## Response of the frozen-core error in gold

The 60-electron core of gold is [Kr]4d¹⁰4f¹⁴; the 68-electron core adds 5s²5p⁶. Freeze either in the configuration 5d¹⁰6s. How does the error in the promotion to 5d⁹6s² respond to changes of charge, radii and core?

**Quadratic law.** Use Hartree atomic units and keep the 5d and 6s orbitals fixed. Moving $\delta n$ electrons perturbs the core by $\delta n\,v$, where $v=u_s-u_d$ and $u_j$ is the spherically averaged Coulomb repulsion from one electron in shell $j$. The reference energy is a minimum with respect to real core-orbital displacements $q$, so to second order they contribute $\delta n\,g\cdot q+\tfrac12 q\cdot Kq$, with $K$ positive definite. Minimizing gives $q=-\delta n\,K^{-1}g$. Writing the induced core density as $\delta n\,\chi_c v$, we have $\langle v|\chi_c|v\rangle=-g\cdot K^{-1}g$ and

$$\Delta=E_{\rm frozen}-E_{\rm relaxed}=-\frac{\delta n^2}{2}\langle v|\chi_c|v\rangle\ge0.\tag{1}$$

For uncoupled displacements, mixing a frozen spin orbital $c$ with an empty one $a$ has $g=2\langle a|v|c\rangle$ and $K=2(\varepsilon_a-\varepsilon_c)$, so

$$\Delta=\delta n^2\sum_{c,a}\frac{|\langle a|v|c\rangle|^2}{\varepsilon_a-\varepsilon_c}.\tag{2}$$

**Model.** Give a shell of principal quantum number $\nu$ the normalized radial function $P\propto r^\nu e^{-br/2}$, $b=2Z/\nu$. This is the nonrelativistic ground state in the potential $\nu(\nu-1)/(2r^2)-Z/r$, with mean radius $R=\nu(2\nu+1)/(2Z)$ and variance $\sigma^2=(2\nu+1)/b^2$. For the $\nu=4$, 5s5p, 5d and 6s shells, assumed effective charges $Z$ = 32, 25, 18 and 13 give $R$ = 0.562, 1.10, 1.53 and 3 bohr.

Shells with $\nu\le3$ stay rigid. Every other core orbital relaxes, uncoupled, into one partner $(r-R)P/\sigma$, taken as empty, whose mean energy lies $1/(2\sigma^2)$ higher. Gauss's law gives $v'=(Q_d-Q_s)/r^2$, where $Q_j$ is the fraction of shell $j$ inside $r$. Since $(r-R)P^2=-(rP^2)'/b$, integration by parts yields $\langle a|v|c\rangle=(W_d-W_s)/(2\nu_c\sigma_c)$, with the penetration

$$W_j=\frac{\langle Q_j/r\rangle_c}{\langle 1/r\rangle_c}=I_x(2\nu_j+1,\,2\nu_c),\qquad x=\frac{b_j}{b_j+b_c}.$$

Here $I_x$ is the regularized incomplete beta function. For frozen shells of $N_c$ electrons, Eq. (2) becomes

$$\Delta=\delta n^2\sum_{\text{shells }c}\frac{N_c}{2\nu_c^2}\,(W_d-W_s)^2.\tag{3}$$

For $\delta n=1$ the model's 68-electron core overestimates the promotion energy by $\Delta_0$ = 117 meV, of which 5s5p supplies 98.5%.

**Predictions.** Take $W_j$ and $m_j=|\partial W_j/\partial\ln R_j|/(W_d-W_s)$ for this dominant shell.

1. *Halve $\delta n$.* The error falls to one quarter.
2. *Scale all radii by $\lambda$* = 0.9. Squared matrix elements and gaps both grow as $\lambda^{-2}$, leaving $\Delta$ unchanged.
3. *Contract 5d alone by $\lambda$.* It penetrates further, so $\Delta$ rises by about $\lambda^{-2m_d}$, with $m_d$ = 3.47.
4. *Contract 6s alone by $\lambda$.* The arriving electron better compensates the departing one, so $\Delta$ falls, by a factor of about $\lambda^{2m_s}$, with $m_s$ = 0.192.
5. *Remove the 6s electron instead.* Now $v=-u_s$. Since $W_s$ = 0.00466 against $W_d$ = 0.167, the error falls to a fraction of about $(W_s/W_d)^2$.
6. *Use the 60-electron core.* The 5s5p shell relaxes in both energies and cancels. The $\nu=4$ shell has $25/4$ times its weight $N_c/\nu_c^2$, but a 5d penetration $W_d^{(4)}$ = 0.00806. The error falls to about $\tfrac{25}{4}(W_d^{(4)}/W_d)^2$ of its value.

**Calculation.** Equation (3) confirms each prediction to within a tenth of its value:

| Change | Predicted $\Delta/\Delta_0$ | Calculated $\Delta/\Delta_0$ | $\Delta$ (meV) |
|---|---|---|---|
| Half promotion | 1/4 | 0.250 | 29.2 |
| All radii scaled | 1 | 1 | 117 |
| 5d contracted | 2.08 | 2.00 | 234 |
| 6s contracted | 0.960 | 0.946 | 110 |
| 6s removed | 7.77 × 10⁻⁴ | 8.10 × 10⁻⁴ | 0.0946 |
| 60-electron core | 0.0145 | 0.0150 | 1.75 |

For given quantum numbers the error depends on radii through their ratios. In this model 5d penetrates 5s5p more than it does the $\nu=4$ shell, and unfreezing 5s5p divides the error in the 5d→6s promotion by 67.

The radius scalings of predictions 2–4 are followed over a range of $\lambda$ in the figure, which compares Eq. (3) with the two power laws for the 68-electron core at $\delta n$ = 1, with the unscaled radii held fixed. Scaling all radii together leaves the error unchanged, whereas contracting 5d alone raises it steeply and contracting 6s alone lowers it more gently. The power laws are close at the tabulated $\lambda$ = 0.9, but both overestimate the error for stronger contractions.

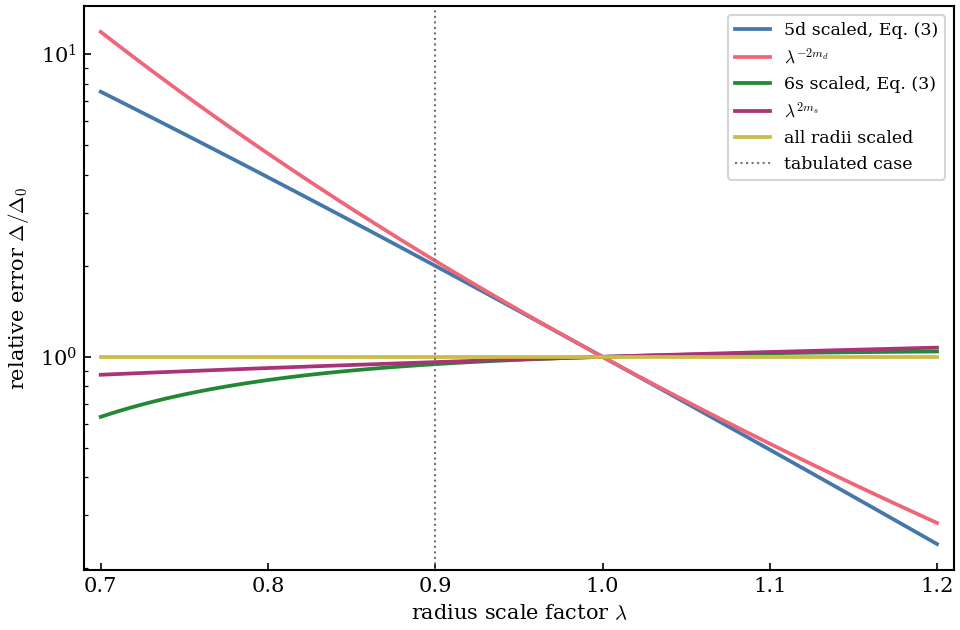

